Image log-slope of an attenuated phase-shifting mask: limits and scaling

1. Model and conventions

The mask is a thin screen of pitch p, with all lengths referred to the wafer. Its spaces transmit the amplitude 1. Its lines, which form the background, transmit −t·exp(iδ), where T is the intensity transmission, t = √T with 0 ≤ t < 1, and δ is the error in the phase shift π. The binary mask is the case t = 0. One space is centred on x = 0 and has the width d·p, with d = 1/2 + b, so that b is the bias as a fraction of the pitch.

The lens is free of aberrations, forms its image in air, and passes with unit weight every plane wave whose direction sine is below the numerical aperture NA. A plane wave varies as exp(ik·r), and the defocus z is counted along the direction of travel. The field E is scalar except in section 9, and the intensity I = |E|² equals 1 for a clear mask.

With u = 2πx/p, the nominal edge lies at x = p/4, or u = π/2. The normalised image log-slope is taken there, with the nominal width w = p/2:

N = −w ∂(ln I)/∂x = −π ∂(ln I)/∂u.   (1)

N is positive when the intensity falls from the space into the line.

The reference case has b = 0, δ = 0, z = 0 and one illuminating plane wave on the axis. Each later section keeps these premises except for those it names.

Our setting is a chromium-based mask with T = 0.08 and p = 1000 nm, imaged at the i-line wavelength λ = 365 nm with NA = 0.50. The absorber enters the model through its transmission and phase.

2. Dimensionless groups

The image depends on four lengths (p, λ, z and the space width) and on four pure numbers: t, δ, NA and the source radius σ, measured in units of NA. Since N is dimensionless, it depends on three ratios of lengths and these four numbers. For p > λ we choose the seven groups as t, δ, σ, b and

ν = p·NA/λ, the pitch in units of the resolution limit,
s = λ/p = sin β, where β is the angle of the first orders,
Φ = (2πz/λ)(1 − cos β), the phase by which the first orders lag the zero order.

Scaling all four lengths by one factor leaves N unchanged and divides the log-slope N/w by that factor. Order n has the direction sine n·s, so under on-axis light it is collected when |n| < ν. In the setting, ν = 1.37 and s = 0.365, and the collected orders are 0 and ±1.

3. The three-beam result

For δ = 0 the mask is a uniform amplitude −t plus openings of height 1 + t. Its Fourier coefficients are

a₀ = (1 + t)d − t,   aₙ = (1 + t) sin(πnd)/(πn) for n ≠ 0.   (2)

For equal lines and spaces, a₀ = (1 − t)/2 and a₁ = a₋₁ = (1 + t)/π, and the other even orders vanish. The three beams add to

E = a₀ + 2a₁ cos u = a₀(1 + m cos u),   m = 2a₁/a₀.   (3)

At the edge E = a₀ and ∂E/∂u = −m·a₀. The logarithmic derivative of I is twice that of E, so (1) gives N = 2πm. For equal lines and spaces m = 4G/π, and

N = 8G,   G = (1 + t)/(1 − t).   (4)

The binary mask has N = 8, which makes G the gain due to the attenuated background. In the setting, t = 0.283, m = 2.28, G = 1.79 and N = 14.3. The log-slope itself is N/w = 28.6 per µm.

The intensity and its slope at the edge are

Iₑ = (1 − t)²/4,   |∂I/∂x| = 4(1 − T)/p.

Relative to the binary mask, the slope is multiplied by 1 − T = 0.920 and the edge intensity by (1 − t)² = 0.514. The gain therefore comes from the darker edge. Holding the edge at a fixed exposure threshold takes 1.94 times the dose.

4. Transmission

Small t. Writing G = 1 + 2t/(1 − t) and expanding gives

G = 1 + 2√T + 2T + O(t³).

The leading correction goes as √T because the background amplitude enters a₀ and a₁ linearly. In the setting, the first two terms give 1.57 and the first three give 1.73, against the full value 1.79.

Large t. Writing G = 2/(1 − t) − 1 and expanding the square root about T = 1 gives

G = 4/(1 − T) − 2 + O(1 − T).

The divergence comes from the vanishing of a₀. In the limit the image is (16/π²) cos²u, which has the period p/2 and a zero at the nominal edge.

Crossover. The added term 2t/(1 − t) equals the binary term 1 at t = 1/3, or T = 1/9, where G = 2. The setting lies below this crossover.

Side lobe. Since m ≥ 4/π > 1, the field (3) changes sign inside the line, and the intensity has a secondary maximum at the line centre u = π. Its height is

Iₛ = (m − 1)² Iₑ.

Let a point count as exposed when its intensity exceeds a threshold, and set that threshold to Iₑ so that the edge falls at its nominal position. The line centre then stays unexposed if m < 2, that is, if

N < 4π.   (5)

For equal lines and spaces this requires G < π/2, or t < (π − 2)/(π + 2), or T < 0.0493. The setting lies above this limit: Iₛ = 0.210 exceeds Iₑ = 0.129 by a factor of 1.63. In the reference case, the slope N = 14.3 thus comes with an exposed stripe in the middle of each line.

5. Pitch

For ν < 1 the first orders miss the pupil, the image is uniform and N = 0. For 1 < ν < 3 equation (4) holds without change, because the second orders vanish at b = 0. At our wavelength and aperture this plateau runs from p = 730 nm to p = 2190 nm.

For larger ν, each collected pair of odd orders ±n adds 2aₙ cos nu to the field. This term is zero at the edge. Its derivative there is −2n·aₙ sin(nπ/2) = −2(1 + t)/π, which is independent of n. With M such pairs,

N = 8GM,

where M is the number of positive odd integers below ν. N is a staircase in pitch with steps at ν = 1, 3, 5, …, and the gain over the binary mask is G on every step.

Since |M − ν/2| ≤ 1/2, the large-pitch limit is N ≈ 4Gν, with a relative correction of at most 1/ν. The log-slope N/w then tends to 8G·NA/λ. The length that sets the edge sharpness thus changes from p on the first plateau to λ/NA at large pitch.

6. Bias

A bias restores the second orders, so this section takes 1 < ν < 2, which the setting satisfies. Equation (2) gives a₀ = (1 − t)(1 + 2Gb)/2 and a₁ = (1 + t) cos(πb)/π. For −1/(2G) < b < 1/2, the slope at the unchanged target position u = π/2 is

N = 8G cos(πb)/(1 + 2Gb).   (6)

For small bias,

N = 8G[1 − 2Gb + (4G² − π²/2)b² + …],

so the relative sensitivity to bias grows in proportion to the gain. For 2Gb ≫ 1,

N = [4 cos(πb)/b]·[1 − 1/(2Gb) + …],

whose leading term is independent of t. The crossover is at b = 1/(2G), where the bias supplies half of a₀. In the setting this is a widening of the spaces by 280 nm.

The field keeps the form (3), so the bound (5) applies to biased masks too. Solving (6) for N = 4π gives b = 0.0367: spaces wider than nominal by more than 36.7 nm bring the side lobe below the threshold. For the binary mask, m = 2 sin(πd)/(πd) < 2. It approaches N = 4π as its spaces close, whereas the attenuated mask of the setting reaches that value with spaces 537 nm wide.

7. Defocus and phase error

With b = 0 and a phase error, a₀ = (1 − t·exp(iδ))/2 and a₁ = (1 + t·exp(iδ))/π. Defocus multiplies a₁ by exp(−iΦ) relative to a₀. For 1 < ν < 3, equation (1) becomes N = 4π Re[a₁ exp(−iΦ)/a₀], or

N = 8[(1 − T) cos Φ + 2t sin δ sin Φ]/(1 − 2t cos δ + T).   (7)

Defocus alone. For δ = 0,

N = 8G cos(πz/(2z₀)),   z₀ = λ/[4(1 − cos β)].

At small defocus N = 8G[1 − π²z²/(8z₀²) + …]. The slope vanishes at z = z₀, reverses its sign beyond, and repeats with the period 4z₀. The length z₀ does not contain t, so the gain over a binary mask at the same defocus remains G. For small s,

z₀ = [p²/(2λ)]·(1 − s²/4 + …).

In the setting z₀ = 1323 nm, against 1370 nm from the leading term. N falls to the in-focus binary value 8 when cos Φ = 1/G, at |z| = 823 nm.

Phase error alone. For z = 0,

N = 8G/[1 + 4t sin²(δ/2)/(1 − t)²] = 8G[1 − tδ²/(1 − t)² + …].

The scale of the phase error is (1 − t)/√t, which is 1.35 rad in the setting and shrinks to zero as t → 1. By (7), N is reduced to 8 at cos δ = t, here at |δ| = 1.28 rad. At a fixed error with 0 < |δ| < π/2, setting ∂N/∂t = 0 gives a maximum N = 8/|sin δ| at t = (1 − |sin δ|)/cos δ. Beyond this maximum, N falls to zero as t → 1.

Both together. The numerator of (7) is largest at

tan Φ = 2t sin δ/(1 − T).

A small phase error therefore moves the plane of steepest slope by (4z₀/π)·tδ/(1 − T). This shift is of first order in δ, while the loss of slope at z = 0 is of second order. For an assumed error δ = 0.1 rad, the model gives a shift of 51.6 nm away from the lens and N = 14.2 at z = 0.

8. Source size

Let the source be a uniform disc of mutually incoherent points, with radius σ in a pupil of radius 1. Order n from each point is displaced by n/ν, and its amplitude is still given by (2). Take ν > 1 and σ < 3/ν − 1, so that no third order enters. For

σ ≤ σ₀ = 1 − 1/ν,

every source point delivers the three beams, and (4) holds unchanged in focus. In the setting σ₀ = 0.270.

For σ₀ < σ < √(1 − 1/ν²), a fraction f of the source loses one first order and no point loses both. These points give the two-beam image a₀²(1 + m²/4 + m cos u). Adding it with weight f to the three-beam image with weight 1 − f gives

N = 8G(1 − f/2)/(1 + f·m²/4).   (8)

A source point with polar coordinates (ρ, ψ) loses the order displaced along ψ = 0 when ρ exceeds

ρ₁(ψ) = √(1 − sin²ψ/ν²) − (cos ψ)/ν.

Define ψ₁ by ρ₁(ψ₁) = σ. Counting both first orders,

f = [2/(πσ²)] ∫ (σ² − ρ₁²) dψ, taken from 0 to ψ₁.

Near the onset put ε = σ/σ₀ − 1 ≪ 1. Then ρ₁ ≈ σ₀[1 + ψ²/(2ν)] and ψ₁ ≈ √(2νε), which gives

f ≈ [8/(3π)]·√(2ν)·ε^(3/2),   N ≈ 8G[1 − (1/2 + m²/4)f].

At fixed f, equation (8) has its maximum at m = 2/√f, where the added edge intensity equals a₀². Far above this crossover N falls as 1/m. For an assumed σ = 0.5, the model gives f = 0.428 and N = 7.23.

9. Polarisation

Return to the reference case with 1 < ν < 3. Let each order keep its amplitude (2) and carry an electric field perpendicular to its direction, and take I as the squared magnitude of the total field. With the field along the lines, the three vectors are parallel and (4) holds.

With the field across the lines, the first orders are tilted by ±β. Their x components add to 2a₁ cos β cos u, and their z components add to a field of magnitude 2a₁s·|sin u|. Hence

I = a₀²[(1 + m cos β cos u)² + m²s² sin²u],

N = 8G cos β/(1 + m²s²).   (9)

For small angles N = 8G[1 − (m² + 1/2)s² + …], so recovering the scalar result requires m·s ≪ 1. For m·s ≫ 1,

N = [2π cos β/(m·s²)]·[1 − 1/(m²s²) + …].

At fixed pitch the crossover m·s = 1 is the maximum of (9), where N = π cot β. The setting has m·s = 0.831 and N = 7.88, below the maximum of 8.01.

10. Slopes and gains for the setting

Each entry gives N for the attenuated mask, N for the binary mask under the same conditions, and their ratio.

• Reference case: 14.3, 8, gain 1.79.
• Defocus z₀/2: 10.1, 5.66, gain 1.79.
• Assumed phase error of 0.1 rad: 14.2, 8, gain 1.78.
• Assumed source radius σ = 0.5: 7.23, 5.36, gain 1.35.
• Field across the lines: 7.88, 6.13, gain 1.29.

Defocus leaves the edge intensity at a₀² and preserves the gain. A phase error, a two-beam part of the source and a z component of the field each add an edge intensity that stays finite as t → 1. Each of the three therefore lowers the gain and removes the divergence of (4).

The plot below shows N against T at the pitch, wavelength and aperture of the setting, for the reference case and for three departures from it taken one at a time: the phase error δ = 0.1 rad, the source radius σ = 0.5 and the field across the lines. While the reference curve rises without bound, N passes through a maximum at T = 0.13 with the field across the lines and at T = 0.17 with the disc source. The phase error costs little at low transmission, and its curve turns over only at T = 0.82, where N = 80.1.

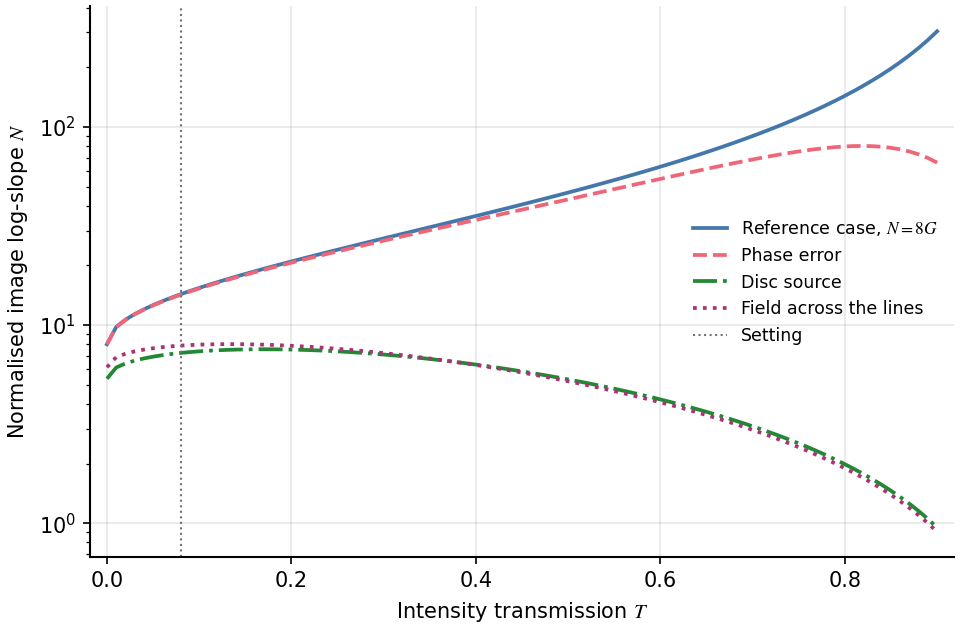

